# The Landau–Zener probability from a contour in complex time

When two coupled quantum levels are swept through each other, the system can either follow the continuous energy level on which it started or jump across the gap to the other one. The probability of the jump is fixed by a point in the complex time plane at which the gap closes. We derive this probability, prove that its prefactor is one, and apply it to a model of a collision between two atoms.

## 1. Premises and conventions

1. The system has two fixed orthonormal states $|1\rangle$ and $|2\rangle$, called the diabatic states. The column $\psi$ of their amplitudes obeys $i\hbar\,d\psi/dt=H\psi$.
2. The coupling $\langle 1|H|2\rangle=a$ is constant. We take $a>0$, since a constant phase can be absorbed into $|2\rangle$.
3. The difference of the diagonal energies is $H_{11}-H_{22}=\alpha t$, with constant $\alpha>0$, for all times from $-\infty$ to $+\infty$.
4. At $t\to-\infty$ the system is in state $|1\rangle$.

The mean of the two diagonal energies multiplies both amplitudes by the same phase factor, so it can be removed without changing any probability. What remains is

$$H(t)=\begin{pmatrix}\alpha t/2 & a\\ a & -\alpha t/2\end{pmatrix}. \tag{1}$$

The eigenvalues of $H$ at a given instant are the adiabatic levels $\pm\Delta E/2$, separated by the gap

$$\Delta E(t)=\sqrt{\alpha^2t^2+4a^2}. \tag{2}$$

On the real time axis the gap has its minimum, $2a$, at $t=0$. State $|1\rangle$ is the lower level long before the crossing and the upper level long after it. We define $P$ as the probability of ending on the **upper adiabatic level**. Thus $P$ is also the probability of **remaining in the same diabatic state**.

For a collision, let the diabatic energies be curves $V_1(r)$ and $V_2(r)$ that cross at the internuclear distance $r_x$, with forces $F_j=-dV_j/dr$ at that point. We add the premises that the curves are replaced by their tangents at $r_x$ and that the nuclei move classically with constant radial speed $v$, so that $r=r_x\pm vt$. Then $V_1-V_2=\mp(F_1-F_2)vt$. Numbering the states so that this difference rises with time gives premise 3 with

$$\alpha=v\,|F_1-F_2|. \tag{3}$$

## 2. Scaling and the adiabatic basis

Introduce a dimensionless time $s$ and a dimensionless coupling $\delta$:

$$s=\frac{\alpha t}{2a},\qquad \delta=\frac{a^2}{\hbar\alpha}.$$

Since $dt=(2a/\alpha)\,ds$, the Schrödinger equation becomes

$$i\,\psi'=2\delta\begin{pmatrix}s&1\\1&-s\end{pmatrix}\psi, \tag{4}$$

where a prime means $d/ds$. The single parameter $\delta$ therefore determines $P$. A slow sweep has large $\delta$, and a fast sweep has small $\delta$.

The matrix in (4) has eigenvalues $\pm w$, with $w=\sqrt{1+s^2}$ taken positive for real $s$. Define the mixing angle

$$\theta=\frac{\pi}{2}-\arctan s,\qquad \cos\theta=\frac{s}{w},\qquad \sin\theta=\frac1w .$$

The eigenvectors for $+w$ and $-w$ are then

$$|+\rangle=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad |-\rangle=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}. \tag{5}$$

As $s$ runs from $-\infty$ to $+\infty$, the angle falls from $\pi$ to $0$. Hence $|-\rangle$ starts as $-|1\rangle$ and $|+\rangle$ ends as $|1\rangle$, in agreement with the definition of $P$.

Differentiating (5), with $\theta'=-1/(1+s^2)$, shows how fast the basis turns:

$$|+\rangle'=-\kappa\,|-\rangle,\qquad |-\rangle'=\kappa\,|+\rangle,\qquad \kappa=\frac{1}{2(1+s^2)}. \tag{6}$$

## 3. Equations for the adiabatic amplitudes

The phase difference accumulated between the two levels, counted from the crossing, is

$$\Phi(s)=\frac1\hbar\int_0^t\Delta E\,dt=4\delta\int_0^s w(u)\,du=2\delta\left[s\sqrt{1+s^2}+\operatorname{arsinh}s\right]. \tag{7}$$

Each level carries half of this phase, with opposite signs. We therefore write

$$\psi=b_-\,e^{i\Phi/2}\,|-\rangle+b_+\,e^{-i\Phi/2}\,|+\rangle . \tag{8}$$

Insert (8) into (4). Because $\Phi'/2=2\delta w$, the derivatives of the exponentials cancel the right-hand side. The remaining terms come from the derivatives of the amplitudes and of the basis vectors. By (6), they are

$$\left(b_-'e^{i\Phi/2}-\kappa b_+e^{-i\Phi/2}\right)|-\rangle+\left(b_+'e^{-i\Phi/2}+\kappa b_-e^{i\Phi/2}\right)|+\rangle=0 .$$

Both brackets must vanish, which gives

$$b_-'=\kappa\,e^{-i\Phi}\,b_+,\qquad b_+'=-\kappa\,e^{i\Phi}\,b_- . \tag{9}$$

On the real axis $H$ is Hermitian, so the norm is conserved and $|b_-|^2+|b_+|^2=1$. Equation (9) then gives $|b_\pm'|\le\kappa$. Since $\kappa$ is integrable, both amplitudes have limits at $s\to\pm\infty$. With a choice of overall phase, the problem reads

$$b_-(-\infty)=1,\qquad b_+(-\infty)=0,\qquad P=|b_+(+\infty)|^2. \tag{10}$$

We call this the physical solution. For later use, note that at $s=-L$ each of its amplitudes differs from its initial value by at most $\int_L^\infty\kappa\,ds\le 1/(2L)$.

The coupling $\kappa$ is concentrated near $s=0$ and falls off as $1/|s|^2$ in every direction of the complex plane. The plan is to connect early and late times by a path that stays far from the origin, along which the integral of $|\kappa|$ can be made as small as we like.

## 4. The branch point and its phase integral

Equation (4) is linear and its coefficients are polynomials in $s$. By the existence theorem for linear differential equations with analytic coefficients, each solution is analytic and single-valued in the whole complex plane. The value of $\psi$ at a late real time is consequently the same whichever path leads there.

The separate ingredients of (8) behave differently. The function $w$ vanishes at $s=\pm i$, and near $s=i$ it is proportional to $(s-i)^{1/2}$. One turn around this branch point reverses the sign of $w$ and so interchanges the two levels. In the original time variable, the branch point in the upper half-plane lies at

$$t_c=\frac{2ia}{\alpha}. \tag{11}$$

To integrate the gap up to this point, put $s=i\sigma$ with $0\le\sigma\le1$. Then $w=\sqrt{1-\sigma^2}$, and the integral is the area of a quarter of the unit disc:

$$\Phi_c=\frac1\hbar\int_0^{t_c}\Delta E\,dt=4i\delta\int_0^1\sqrt{1-\sigma^2}\,d\sigma=i\pi\delta . \tag{12}$$

The phase at the branch point is purely imaginary, so $e^{i\Phi_c}=e^{-\pi\delta}$ is a real number between zero and one.

## 5. Continuing the adiabatic solution around the branch point

Let $\Omega$ be the part of the upper half-plane, real axis included, with $|s|>1$. Start on the negative real axis and continue $w$, $\theta$ and $\Phi$ analytically through $\Omega$, passing above $s=i$. A tilde marks a continued quantity. On the negative real axis, quantities with and without a tilde agree. We need their relation on the positive real axis.

**The eigenvalue.** The function that is analytic in $\Omega$ and positive for real $s<-1$ is

$$\tilde w=-s\sqrt{1+s^{-2}}, \tag{13}$$

with the principal square root. For real $s>1$ this gives $\tilde w=-w$.

**The eigenvectors.** For real $s<-1$ the mixing angle can be written as $\pi+\arctan(1/s)$. This expression is analytic in $\Omega$, so it is $\tilde\theta$. For real $s>1$ the original angle is $\theta=\arctan(1/s)$, and hence $\tilde\theta=\theta+\pi$. Substitution into (5) gives

$$|\tilde-\rangle=-|+\rangle,\qquad |\tilde+\rangle=|-\rangle . \tag{14}$$

The continued lower state arrives as the upper state.

**The phase.** By Cauchy's theorem, the path of integration for $\tilde\Phi$ can be pulled tight around the branch point. It then runs from $0$ up to $i$, circles that point, returns to $0$, and proceeds along the real axis to $s$. The upward part contributes $\Phi_c$. The circle contributes nothing as its radius shrinks, but it reverses the sign of $w$. The downward part contributes $\Phi_c$ again, because both the direction and the integrand are reversed. The last part contributes $-\Phi(s)$. Altogether,

$$\tilde\Phi(s)=2\Phi_c-\Phi(s)\qquad(s>1). \tag{15}$$

**The amplitudes.** The two vectors in (5) remain independent for complex $\theta$, since their determinant is $\cos^2(\theta/2)+\sin^2(\theta/2)=1$. The expansion (8) therefore defines amplitudes $\tilde b_\pm$ throughout $\Omega$, and these obey (9) with $\tilde\Phi$ in place of $\Phi$. On the positive real axis, (14) and (15) turn the continued expansion into

$$\psi=-\tilde b_-\,e^{i\Phi_c}e^{-i\Phi/2}\,|+\rangle+\tilde b_+\,e^{-i\Phi_c}e^{i\Phi/2}\,|-\rangle .$$

Because $\psi$ is single-valued, this must equal (8). Comparing coefficients gives

$$b_+=-e^{i\Phi_c}\,\tilde b_-,\qquad b_-=e^{-i\Phi_c}\,\tilde b_+\qquad(s>1). \tag{16}$$

The first relation expresses the transition amplitude as the exponential $e^{i\Phi_c}$ times a prefactor. It remains to prove that $\tilde b_-$, which starts at one, also ends at one.

## 6. A bound along descending paths

Small $\kappa$ is not sufficient for that proof, because the factors $e^{\pm i\tilde\Phi}$ in (9) can be very large at complex $s$. To control them, define

$$y=e^{-i\tilde\Phi}\,\tilde b_+ .$$

Integrating (9) along a path from $s_0$ to $s$ gives

$$\tilde b_-(s)=\tilde b_-(s_0)+\int_{s_0}^s\kappa(u)\,y(u)\,du,$$

$$y(s)=e^{-i[\tilde\Phi(s)-\tilde\Phi(s_0)]}\,y(s_0)-\int_{s_0}^s\kappa(u)\,e^{-i[\tilde\Phi(s)-\tilde\Phi(u)]}\,\tilde b_-(u)\,du .$$

Call a path *descending* if $\operatorname{Im}\tilde\Phi$ does not increase along it. Since $|e^{-iz}|=e^{\operatorname{Im}z}$, both exponentials in the second equation have modulus at most one on such a path.

Let $m=|\tilde b_-|+|y|$, with starting value $m_0$. Taking moduli and adding the two equations yields

$$m(s)\le m_0+\int_{s_0}^s|\kappa|\,m\,|du| .$$

Grönwall's inequality, which applies to a continuous non-negative function bounded in this way by its own integral, gives $m\le m_0e^{K}$, where $K=\int_{s_0}^s|\kappa|\,|du|$. Putting this back under the integrals bounds each of them by $m_0(e^K-1)$. On a descending path, therefore,

$$|\tilde b_-(s)-\tilde b_-(s_0)|\le m_0(e^K-1),\qquad |y(s)|\le|y(s_0)|+m_0(e^K-1). \tag{17}$$

## 7. The prefactor is one

### The contour

For $L>1$, take three sides of a rectangle with corners

$$A=-L,\qquad B=-L+iL,\qquad C=L+iL,\qquad D=L .$$

On these sides $|s|\ge L$, so $|\kappa|\le 1/[2(L^2-1)]$. No side is longer than $2L$. Each side thus has $K\le L/(L^2-1)$, and

$$e^K-1\le\eta,\qquad \eta=\exp\!\left(\frac{L}{L^2-1}\right)-1 .$$

The number $\eta$ tends to zero as $L\to\infty$.

To find the descending directions, use $d\tilde\Phi=4\delta\,\tilde w\,ds$. Because $\tilde w^2=1+s^2$, the points of $\Omega$ where $\tilde w$ is real are those on the real axis, and the points where it is imaginary are those on the imaginary axis. Inside each quadrant the signs of its real and imaginary parts are therefore fixed, and they can be read from $\tilde w\approx-s$ at large $|s|$. The imaginary part is negative in both quadrants. The real part is positive in the left quadrant and negative in the right one.

With $d\ell$ the element of length, this gives:

| Leg | $ds$ | Change of $\operatorname{Im}\tilde\Phi$ | Sign |
|---|---|---|---|
| $B\to A$ | $-i\,d\ell$ | $-4\delta\operatorname{Re}\tilde w\,d\ell$ | negative |
| $B\to C$ | $d\ell$ | $4\delta\operatorname{Im}\tilde w\,d\ell$ | negative |
| $D\to C$ | $i\,d\ell$ | $4\delta\operatorname{Re}\tilde w\,d\ell$ | negative |

All three legs are descending in the directions listed. Two of them start at $B$, so we define an auxiliary solution $\psi_L$ of (4) by the values $\tilde b_-=1$ and $y=0$ at that corner. In the next three steps the amplitudes are those of $\psi_L$.

### From B to A: matching the initial condition

Here $m_0=1$, and (17) gives $|b_-(A)-1|\le\eta$ and $|y(A)|\le\eta$. The phase is real at $A$, so $|b_+(A)|\le\eta$ as well. The norm of $\psi_L$ at $A$ is thus at most $1+2\eta$.

By the remark after (10), $\psi_L$ and the physical solution differ at $A$ by a vector of norm at most $2\eta+1/L$. Evolution along the real axis conserves the norm of every solution, including the difference of two solutions. Both bounds therefore hold at $D$ too.

### From B to C: passing above the branch point

Again $m_0=1$, and (17) gives

$$|\tilde b_-(C)-1|\le\eta .$$

### From D to C: reaching the real axis

This leg descends upward, so we need a bound on the starting data at $D$. Equations (12), (15) and (16) give $|\tilde b_-|=e^{\pi\delta}|b_+|$ and $|y|=e^{\pi\delta}|b_-|$ there. Neither $|b_+|$ nor $|b_-|$ exceeds the norm, so $m_0\le2e^{\pi\delta}(1+2\eta)$. By (17),

$$|\tilde b_-(C)-\tilde b_-(D)|\le2e^{\pi\delta}(1+2\eta)\,\eta .$$

### The limit

The last two inequalities combine to give

$$|\tilde b_-(D)-1|\le\eta+2e^{\pi\delta}(1+2\eta)\,\eta .$$

Now let $L\to\infty$ at fixed $\delta$. The right-hand side vanishes, so $\tilde b_-(D)\to1$. At the same time the difference between $\psi_L$ and the physical solution vanishes on the real axis. The first relation in (16) then gives, for the physical solution,

$$b_+(+\infty)=-e^{i\Phi_c}=-e^{-\pi\delta}. \tag{18}$$

## 8. The result

The squared modulus of (18) is the Landau–Zener probability:

$$\boxed{P=\exp\!\left(-\frac{2}{\hbar}\operatorname{Im}\int_0^{t_c}\Delta E(t)\,dt\right)=\exp\!\left(-\frac{2\pi a^2}{\hbar\alpha}\right)} \tag{19}$$

The small quantity in the proof was $1/L$, and no expansion in $\delta$ was made. Under premises 1 to 4, equation (19) holds with unit prefactor for every $a>0$ and $\alpha>0$.

Conservation of the norm gives $1-P$ for the probability of staying on the lower level, which means changing the diabatic state. For a fast sweep, $1-P=2\pi\delta+O(\delta^2)$. For a slow sweep, $P$ falls exponentially with $1/\alpha$. The matrix that maps the initial amplitudes $b_\pm$ to the final ones is a unitary $2\times2$ matrix, whose off-diagonal elements have equal moduli. The same $P$ therefore applies to a system that starts on the upper level.

For a curve crossing, inserting (3) gives

$$P=e^{-v_0/v},\qquad v_0=\frac{2\pi a^2}{\hbar\,|F_1-F_2|}. \tag{20}$$

The coupling and the slopes enter through the single characteristic speed $v_0$.

## 9. Illustration: a covalent–ionic crossing in a model of Na + I

### The model

Consider a head-on collision between a metal atom and a halogen atom in a process gas. The masses are those of Na and I, given as 23 amu and 127 amu, so the reduced mass is $\mu$ = 19.5 amu. The centre-of-mass energy is $E$ = 5 eV.

State 1 is the covalent state of two neutral atoms, with a curve assumed to be flat. State 2 is the ion pair, with a curve assumed to be a Coulomb attraction:

$$V_1=0,\qquad V_2(r)=U_0-\frac{e^2}{4\pi\varepsilon_0 r}.$$

Here $e$ is the elementary charge and $\varepsilon_0$ is the vacuum permittivity. For the energy of the separated ion pair we assume $U_0$ = 2.0 eV, and for the coupling we assume $a$ = 0.05 eV. The results below belong to this model and are not measured properties of sodium iodide.

The curves cross where $V_2=0$. At that distance the potential energy vanishes, so the kinetic energy equals $E$. Hence

$$r_x=\frac{e^2}{4\pi\varepsilon_0U_0},\qquad |F_1-F_2|=\frac{e^2}{4\pi\varepsilon_0r_x^2}=\frac{U_0}{r_x},\qquad v=\sqrt{\frac{2E}{\mu}} .$$

### One passage

We apply the tangent and constant-speed premises of Section 1 at this crossing. Equations (3), (11), (12) and (20) give:

| Quantity | Value |
|---|---|
| Crossing distance $r_x$ | 7.20 Å |
| Force difference $\lvert F_1-F_2\rvert$ | 0.278 eV/Å |
| Radial speed $v$ | 7.04 km/s |
| Sweep rate $\alpha$ | 19.6 eV/ps |
| Branch point, $\operatorname{Im}t_c$ | 5.11 fs |
| Coupling parameter $\delta$ | 0.194 |
| Exponent $2\operatorname{Im}\Phi_c=2\pi\delta$ | 1.22 |
| Characteristic speed $v_0$ | 8.59 km/s |

The approaching atoms remain covalent with probability $P$ = 0.295. They follow the lower adiabatic level and become an ion pair with probability $1-P$ = 0.705.

### The whole collision

Assume that a repulsive core inside $r_x$ reverses the motion without changing the electronic state, and that the outward passage is a second, separate linear crossing at the same speed. Since $E>U_0$, an ion pair has enough energy to separate.

Two routes lead to free ions. The pair can remain covalent on the way in and change state on the way out, or it can change state on the way in and remain ionic on the way out. Each route has an amplitude of modulus $\sqrt{P(1-P)}$. If their relative phase is $\chi$, the probability of producing ions is

$$P(1-P)\,\left|1+e^{i\chi}\right|^2=2P(1-P)(1+\cos\chi).$$

We take $\chi$ to be uniformly distributed over the collisions considered. The cosine then averages to zero, leaving

$$P_{\rm ion}=2P(1-P).$$

This has its maximum, $1/2$, at $P=1/2$. By (20), the maximum requires $v=v_0/\ln2$, which in the model corresponds to a collision energy of 15.5 eV. At the chosen energy of 5 eV, the phase-averaged probability that a head-on collision produces an ion pair is $P_{\rm ion}$ = 0.416.

Combining the two passages into $P_{\rm ion}=2P(1-P)$ turns the steady rise of $P$ with collision energy into a broad maximum, as the plot of both probabilities against $E$ shows for fixed $U_0$ = 2.0 eV and $a$ = 0.05 eV. The curves meet at the top of this maximum, where both equal $1/2$ and $E$ = 15.5 eV. At lower energies the atoms tend to follow the lower adiabatic level in and out again, and at higher energies they tend to remain covalent throughout, so in both cases fewer ions are produced.

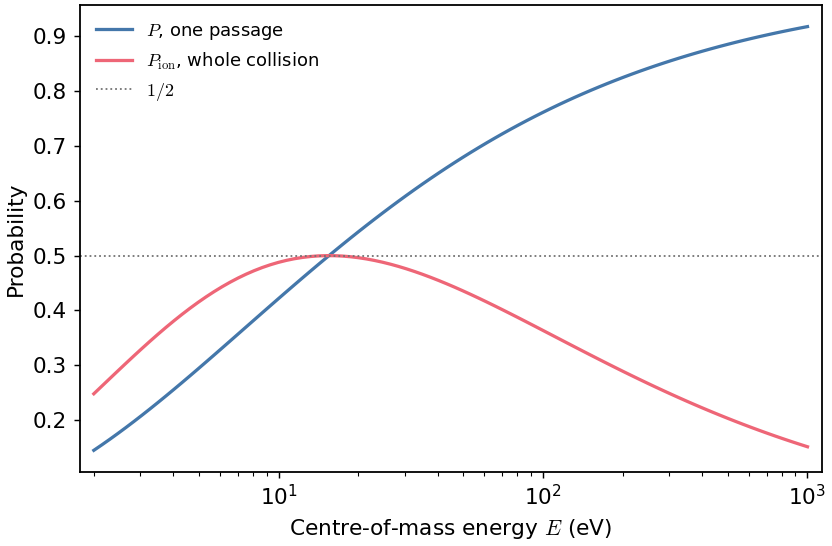

